Dear colleague,

Thickness fluctuation in a gate oxynitride adds to boron penetration just as extra diffusion time would. This letter shows how a calculation with the mean thickness misses that, and what it costs for a spike anneal through a film of mean thickness 1.5 nm.

## The model

Boron sits above the oxynitride and holds the concentration in the film's top surface at a constant $C_0$. The silicon below takes up every atom that arrives, so the concentration at the lower surface is zero. The film starts free of boron. Its diffusivity $D$ depends on temperature, not on position or concentration. The thickness $x$ varies laterally so slowly that each spot behaves as a flat film of its own thickness.

Because $D$ changes during the spike, I replace $Dt$ by

$$\theta=\int D\,dt .$$

With depth $y$ measured from the top surface, the diffusion equation becomes $\partial C/\partial\theta=\partial^2C/\partial y^2$. Reflecting the constant-source solution at both surfaces gives

$$C=C_0\left[\operatorname{erfc}\frac{y}{2\sqrt\theta}-\operatorname{erfc}\frac{2x-y}{2\sqrt\theta}+\dots\right].$$

Let $M$ be the number of boron atoms per unit area that have entered the silicon. The slope at $y=x$ gives

$$\frac{\partial M}{\partial\theta}=\frac{2C_0}{\sqrt{\pi\theta}}\left[K(x,\theta)+K(3x,\theta)+\dots\right],\qquad K(x,\theta)=e^{-x^2/4\theta}.$$

I keep the first term. The ratio of the second to the first is $e^{-2x^2/\theta}$, which is estimated below.

The thickness has a Gaussian distribution with mean $d$ and standard deviation $s$, cut off below $d/3$ so that the film has no pinholes. Angle brackets denote the average over the area.

For the spike, the temperature rises linearly from 873 K to 1323 K at 250 K/s and falls back at 80 K/s. Diffusion outside this interval is left out. I assume $D=D_p\exp[-(E/k_B)(1/T-1/T_p)]$, where $T_p$ is the peak temperature, with assumed values $D_p=$ 10⁻¹⁵ cm²/s and $E=$ 3.5 eV. The thickness deviation is also assumed: $s=$ 0.15 nm. All results below therefore belong to this model film.

Changing the integration variable from time to temperature gives

$$\theta=\left(\frac1{r_{\rm up}}+\frac1{r_{\rm down}}\right)\int_{T_b}^{T_p}D(T)\,dT ,$$

where $T_b$ is the starting temperature and $r_{\rm up}$, $r_{\rm down}$ are the two ramp rates. The result is $\theta=$ 0.0669 nm², equivalent to 0.669 s at the peak temperature.

At the thinnest permitted spot, $x=d/3$, the ratio $e^{-2x^2/\theta}$ is 5.7 × 10⁻⁴. It is smaller at every thicker spot and at every earlier stage of the anneal.

## An attempt that is wrong

**The following argument is wrong, and so is its answer.**

> The thickness deviates from $d$ upwards as often as downwards. Thin spots leak more, thick spots leak less, and the two cancel. With $s/d$ equal to 0.10, the mean thickness represents the film:
>
> $$\langle K(x,\theta)\rangle=K(\langle x\rangle,\theta)=e^{-d^2/4\theta}.$$
>
> For the spike anneal this gives 2.22 × 10⁻⁴. The fluctuation $s$ has dropped out, so a rough film leaks exactly as much as a flat one of the same mean thickness.

## The symptom

Try the claim on a simpler film. Let half the area have thickness $d-s$ and the other half $d+s$. The mean is $d$ and the standard deviation is $s$, so the argument above again predicts $e^{-d^2/4\theta}$ for the whole film.

The thin half alone contributes $\tfrac12e^{-(d-s)^2/4\theta}$. Divided by the prediction for the whole film, this is

$$\frac12\exp\!\left(\frac{2ds-s^2}{4\theta}\right),$$

which equals 2.47 with the numbers above. Half of the film would pass more boron than all of it. The thick half contributes a positive amount and cannot repair the balance. The prediction contradicts itself.

## The faulty line

The fault is the first equality in

$$\langle K(x,\theta)\rangle=K(\langle x\rangle,\theta).$$

It exchanges an average with a nonlinear function. Deviations of thickness cancel in the mean, but the changes in leakage that they cause do not. Expanding $K$ about $d$ shows what was lost. The linear term averages to zero, and the quadratic term, relative to $K(d,\theta)$, is

$$\frac{s^2}{2}\,\frac{K''(d)}{K(d)}=\frac{s^2}{2}\left(\frac{d^2}{4\theta^2}-\frac1{2\theta}\right).$$

Primes denote derivatives with respect to thickness. Here this term is 1.33, so the first discarded correction exceeds the term that was kept.

The expansion also shows why a small $s/d$ gave false comfort. A thickness change of $s$ shifts the exponent by $sd/2\theta$ to first order. That number is 1.68, whereas $s/d$ is 0.10. The average must be taken over the exponential itself.

## The mended derivation

First extend the Gaussian over all $x$; the effect of the cut-off is estimated afterwards. The average is

$$\langle K\rangle=\frac1{s\sqrt{2\pi}}\int_{-\infty}^{\infty}\exp\!\left[-\frac{x^2}{4\theta}-\frac{(x-d)^2}{2s^2}\right]dx .$$

Completing the square gives

$$\frac{x^2}{4\theta}+\frac{(x-d)^2}{2s^2}=\frac{(x-x_*)^2}{2s_*^2}+\frac{d^2}{4\theta+2s^2},$$

with

$$x_*=\frac{2\theta\,d}{2\theta+s^2},\qquad s_*^2=\frac{2\theta\,s^2}{2\theta+s^2}.$$

The remaining Gaussian integral is $s_*\sqrt{2\pi}$. Dividing by $s\sqrt{2\pi}$ leaves $s_*/s$, and therefore

$$\boxed{\;\langle K\rangle=\left(1+\frac{s^2}{2\theta}\right)^{-1/2}\exp\!\left[-\frac{d^2}{4\theta+2s^2}\right]\;}$$

In the exponent, $\theta$ has become $\theta+s^2/2$. The prefactor makes the same replacement in the arrival rate, because

$$\frac1{\sqrt\theta}\left(1+\frac{s^2}{2\theta}\right)^{-1/2}=\frac1{\sqrt{\theta+s^2/2}} .$$

Thus the averaged arrival rate per unit $\theta$ is that of a flat film of thickness $d$ at a later stage:

$$\left\langle\frac{\partial M}{\partial\theta}\right\rangle(\theta)=\frac{\partial M}{\partial\theta}\left(d,\;\theta+\frac{s^2}{2}\right).$$

At constant $D$ the extra diffusion time is $s^2/2D$. The reason is visible in the exponent, which can be written $-d^2/[2(2\theta+s^2)]$: the diffusive variance $2\theta$ and the thickness variance $s^2$ add.

**The cut-off.** The integrand is a Gaussian centred on $x_*$ with width $s_*$. The part below $d/3$ is the fraction

$$\frac12\operatorname{erfc}\frac{x_*-d/3}{\sqrt2\,s_*}$$

of the integral, here 8.1 × 10⁻⁹. The formula thus holds for the film with the cut-off as long as this fraction is small.

**Where the boron passes.** The centre $x_*$ is 1.28 nm, below the mean of 1.5 nm. At the end of the spike, the arriving boron is distributed over thicknesses around $x_*$, not around $d$.

## From arrival rate to dose

A dose measurement after the anneal sees the accumulated $M$. Integrating the first term of the arrival rate from zero to $\theta$ gives, for a flat film,

$$M(x,\theta)=4C_0\sqrt\theta\left[\frac{e^{-z^2}}{\sqrt\pi}-z\operatorname{erfc}z\right],\qquad z=\frac{x}{2\sqrt\theta}.$$

Integrating the shifted rate over the same interval gives

$$\langle M\rangle=M\!\left(d,\theta+\tfrac{s^2}{2}\right)-M\!\left(d,\tfrac{s^2}{2}\right).$$

The subtracted term is 1.6 × 10⁻²⁰ of the first and can be dropped here. A direct numerical average of $M$ over the Gaussian with its cut-off agrees with the remaining term to within one part in a million.

## The size of the error

The extra term $s^2/2$ is 0.0112 nm². It corresponds to 0.113 s of additional diffusion at the peak temperature. The consequences are:

| Quantity | Mean thickness inserted (wrong) | Averaged over thickness | Averaged / wrong |
|---|---:|---:|---:|
| Exponent | −8.41 | −7.20 | 0.856 |
| Leakage factor $\langle K\rangle$ | 2.22 × 10⁻⁴ | 6.91 × 10⁻⁴ | 3.11 |
| Dose divided by $C_0$, in nm | 6.63 × 10⁻⁶ | 2.75 × 10⁻⁵ | 4.15 |

The wrong calculation underestimates the final arrival rate by a factor of 3.11 and the dose by a factor of 4.15. The dose suffers more because the fluctuation raises the arrival rate by a larger factor early in the anneal, when $\theta$ is smaller and the exponential is steeper.

Both errors grow ever more steeply as the film becomes rougher, and the dose is always underestimated more than the final arrival rate. The curves show the averaged result divided by the mean-thickness result against $s$, with the mean thickness fixed at 1.5 nm and $\theta$ at 0.0669 nm². The vertical line marks the assumed $s=$ 0.15 nm.

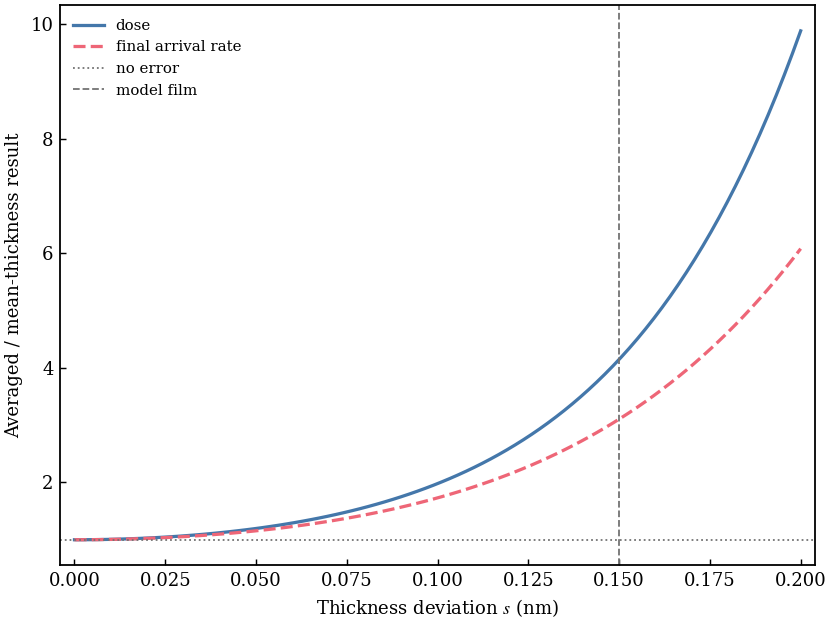

The same slip distorts a diffusivity extracted from your dose. Suppose $C_0$, the temperature path and $E$ are known, and you fit the flat-film formula with thickness $d$. Since $M$ grows steadily with $\theta$, the fit has one solution, and it returns $\theta+s^2/2$ instead of $\theta$. The fitted peak diffusivity is then

$$D_{\rm fit}=D_p\left(1+\frac{s^2}{2\theta}\right),$$

or 1.17 × 10⁻¹⁵ cm²/s in place of the assumed 10⁻¹⁵ cm²/s. To correct the fit, subtract $s^2/2$ from the fitted $\theta$ before converting it to a diffusivity.